# Temperature and field from two spin resonances

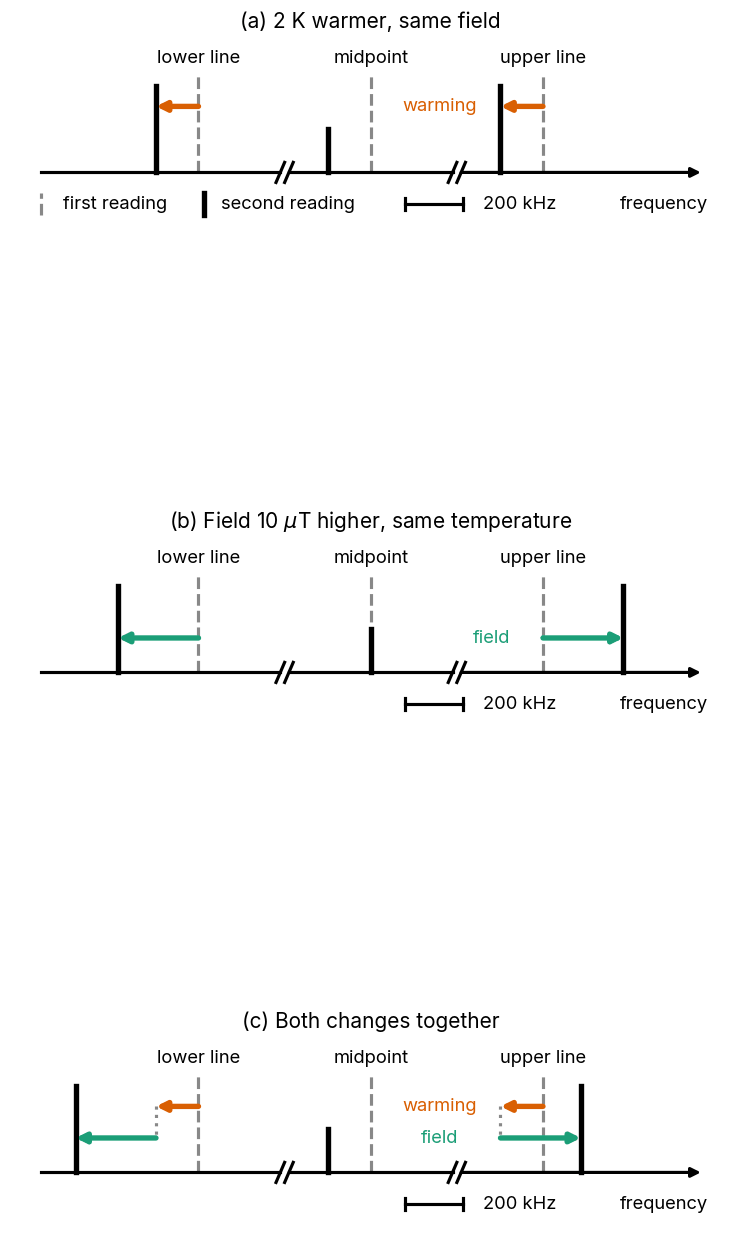

The panels show a model of an NV centre in diamond with rough typical parameters, near room temperature in an axial field of about 1 mT. Tall bars are resonances; the short bar marks their midpoint. The axis breaks omit frequency intervals, but all shifts share the scale shown.

**Exercise**

1. From (a), estimate the midpoint's temperature coefficient.
2. From (b), estimate each line's field coefficient.
3. In (c), keep the 2 K warming but change the field rise so that the upper line returns to its first position. Find the required rise and the shifts of the lower line and midpoint. What would each of the three report as a thermometer?

**Solution**

1. Against the scale bar, an orange arrow measures about 150 kHz, leftwards. The coefficient is $-150/2=-75$ kHz/K.

2. A green arrow measures about 280 kHz, giving $\pm280/10=\pm28$ kHz/µT: plus for the upper line, minus for the lower.

3. The upper green arrow must shrink to the length of the orange one: $150/28\approx5.4$ µT. The lower line then shifts by $-150-150=-300$ kHz, and the midpoint by $(0-300)/2=-150$ kHz. Dividing by $-75$ kHz/K, the upper line reports 0 K, the lower 4 K and the midpoint 2 K.